# Inverter output overshoot from gate–drain feedthrough

## Result

Let $C_{gd}$ be the capacitance between the input and output of a complementary inverter, summed over both transistors, and $C_L$ the capacitance from the output to nodes at fixed potential. Take both as independent of voltage, treat the output and its load as one equipotential, and let the transistors carry no current while the input swings through $V_{DD}$. The output then moves in the direction of the input by

$$\Delta V=kV_{DD},\qquad k=\frac{C_{gd}}{C_T},\qquad C_T=C_{gd}+C_L. \tag{1}$$

A rising input lifts the output from $V_{DD}$ to $V_{DD}+\Delta V$; a falling input pushes it from $0$ to $-\Delta V$. If $C_{gd}$, $C_L$ and $V_{DD}$ are multiplied by $a$, $b$ and $s$, the overshoot is multiplied by

$$\rho=\frac{s}{k+(1-k)\,b/a}. \tag{2}$$

## Question

An inverter with $V_{DD}$ = 0.7 V drives 50 µm of copper wire, modelled as an equipotential metal line. The input rises linearly in $t_r$ = 5 ps. All results belong to a model with these assumed parameters:

- Each three-dimensional gate faces its drain contact over an area $A$ = 0.02 µm², across a spacer of thickness $t_s$ = 6 nm and relative permittivity $\kappa$ = 6. These two parallel-plate capacitors make up $C_{gd}=2\kappa\varepsilon_0A/t_s$.
- The line has 0.2 fF/µm to ground, giving a wire capacitance $C_w$.
- The drains add $C_d$ = 0.3 fF and the receiving gate adds $C_r$ = 0.5 fF, so $C_L=C_w+C_d+C_r$.

Then $C_{gd}$ = 0.354 fF, $C_L$ = 10.8 fF, $k$ = 0.0318 and the reference overshoot is $\Delta V$ = 22.2 mV. How does it respond to each change, made separately?

1. The wire length is halved.
2. The spacer permittivity is lowered to an assumed 4.
3. Both transistors are doubled in width, doubling $A$ and $C_d$.
4. The supply is raised to 0.9 V.
5. The transistor holding the output at its rail conducts, with an assumed constant resistance $R_h$ = 2000 Ω; the other stays off.
6. An assumed resistance $R_s$ = 1000 Ω is inserted between the output and $C_w$, with $C_d$ and $C_r$ kept at the output.

## Prediction by reasoning

The denominator of (2) is a weighted mean of $1$ and $b/a$. Hence $\rho/s$ lies between $1$ and $a/b$, and $\rho$ tends to $sa/b$ as $k\to0$. This is the estimate for changes 1 to 4.

1. **Shorter wire: larger.** The wire supplies 92.6 % of $C_L$, so the load nearly halves and the overshoot rises by somewhat less than a factor of two.
2. **Lower permittivity: smaller.** The coupling falls by one third at fixed load, and the overshoot by slightly less than one third.
3. **Wider transistors: larger.** The coupling doubles while the load grows by 2.78 %, so the overshoot nearly doubles.
4. **Higher supply: larger.** The divider is unchanged, so the overshoot grows in proportion to $V_{DD}$.
5. **Conducting transistor: smaller.** A mean excess voltage of $\Delta V/2$ would drain the charge $\Delta V t_r/(2R_h)$. Comparison with $C_T\Delta V$ gives $\rho\approx1-x/2$, where $x=t_r/(R_hC_T)$ = 0.224.
6. **Series resistance: larger.** Charging the wire at the reference rate takes a current $C_w\Delta V/t_r$. Adding its drop across $R_s$ to $\Delta V$ gives $\rho\approx1+R_sC_w/t_r$.

## Calculation

Changes 1 to 4 follow from (2). Changes 5 and 6 each remove a premise of (1). With $\varphi(x)=(1-e^{-x})/x$, their peak overshoots relative to $\Delta V$ are

$$\rho_5=\varphi(x), \tag{3}$$

$$\rho_6=1+\frac{C_w}{C_1}\,\varphi\!\left(\frac{t_r}{\tau}\right),\qquad C_1=C_T-C_w,\qquad \tau=\frac{R_sC_1C_w}{C_T}. \tag{4}$$

Here $C_1$ = 1.15 fF and $\tau$ = 1.03 ps.

| Change | Estimated $\rho$ | Calculated $\rho$ | Overshoot (mV) |
|---|---|---|---|
| 1. Half the wire | 1.86 | 1.81 | 40.3 |
| 2. Lower permittivity | 0.667 | 0.674 | 15.0 |
| 3. Double width | 1.95 | 1.89 | 42.0 |
| 4. Higher supply | 1.29 | 1.29 | 28.6 |
| 5. Conducting transistor | 0.888 | 0.896 | 19.9 |
| 6. Series resistance | 3 | 2.78 | 61.8 |

Each predicted sign holds. The estimate is met for change 4 and overstates the size of the other five responses.

## Proof

**Capacitive division.** Let $v_i$ be the input voltage and $u$ the displacement of the output from its initial rail. Up to a constant, the charge on the output node is $C_{gd}(u-v_i)+C_Lu$. If a current $i$ leaves the node,

$$C_T\dot u=C_{gd}\dot v_i-i. \tag{5}$$

For $i=0$, integration over a swing $\pm V_{DD}$ gives $u=\pm kV_{DD}$, whatever the duration of the edge. This is (1). Dividing $sV_{DD}\,aC_{gd}/(aC_{gd}+bC_L)$ by (1) gives (2).

**Conducting transistor.** With $i=u/R_h$, $\dot v_i=V_{DD}/t_r$ and $u(0)=0$, equation (5) gives

$$u=\frac{R_hC_{gd}V_{DD}}{t_r}\left(1-e^{-t/(R_hC_T)}\right).$$

This grows during the ramp and decays afterwards, so the peak is $u(t_r)=\Delta V\varphi(x)$, which is (3). Since $\varphi(x)=\int_0^1e^{-xq}\,dq$ and $1-xq<e^{-xq}<1$ for $xq>0$, it follows that $1-x/2<\rho_5<1$.

**Series resistance.** Let $w$ be the displacement of the wire voltage and $d=u-w$. Then

$$C_1\dot u=C_{gd}\dot v_i-\frac{d}{R_s},\qquad C_w\dot w=\frac{d}{R_s}.$$

Their sum integrates to $C_Tu=C_{gd}v_i+C_wd$. They also give $\dot d+d/\tau=C_{gd}\dot v_i/C_1$, so

$$d(t_r)=\frac{C_{gd}V_{DD}}{C_1}\,\varphi\!\left(\frac{t_r}{\tau}\right).$$

Both $v_i$ and $d$ grow during the ramp, and $d$ decays afterwards. The peak of $u$ is therefore at $t_r$, which gives (4). From $0<\varphi(x)<1/x$ follows $1<\rho_6<1+R_sC_w/t_r$.

As $R_s\to0$ at fixed $t_r$, equation (4) returns to (1). As $t_r\to0$ at fixed $R_s$, $\varphi\to1$ and the wire drops out of the divider: the overshoot tends to $V_{DD}C_{gd}/C_1$ = 215 mV.

The overshoot with series resistance levels off toward this limit once $t_r$ falls below $\tau$ = 1.03 ps, while its estimate keeps growing. The plot shows the peak overshoot against $t_r$ for change 6, with $R_s$ = 1000 Ω, and for change 5, with $R_h$ = 2000 Ω, at the reference capacitances and supply. The two results lie on opposite sides of $\Delta V$ = 22.2 mV and approach it at opposite ends: slow edges for the series resistance, fast edges for the conducting transistor.

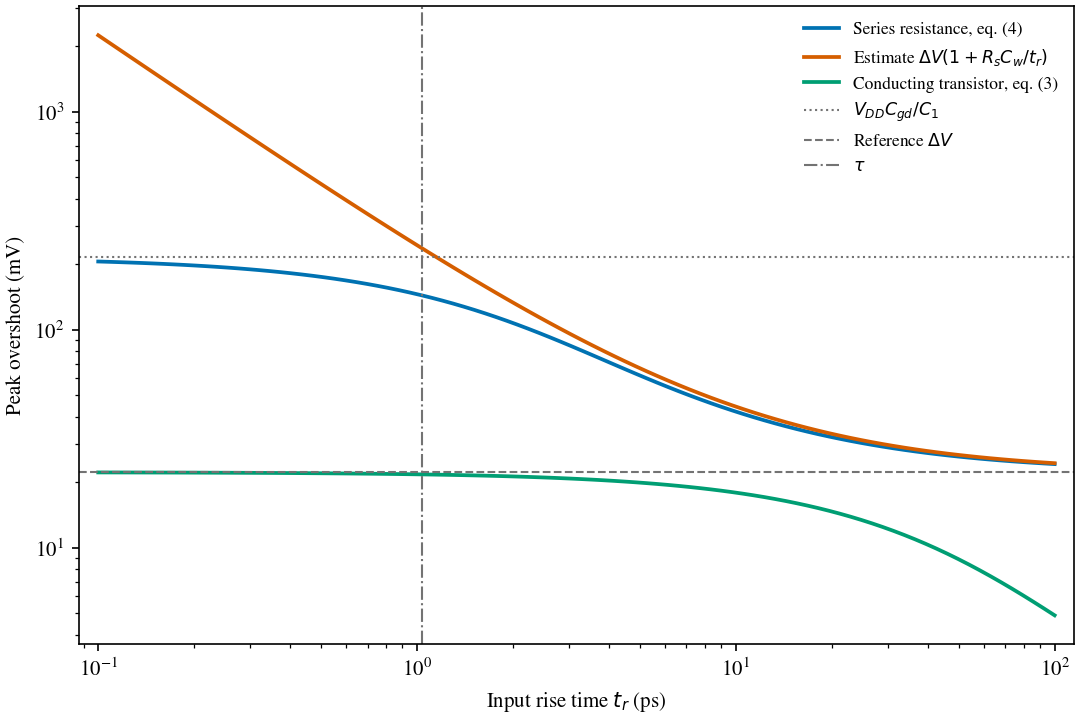

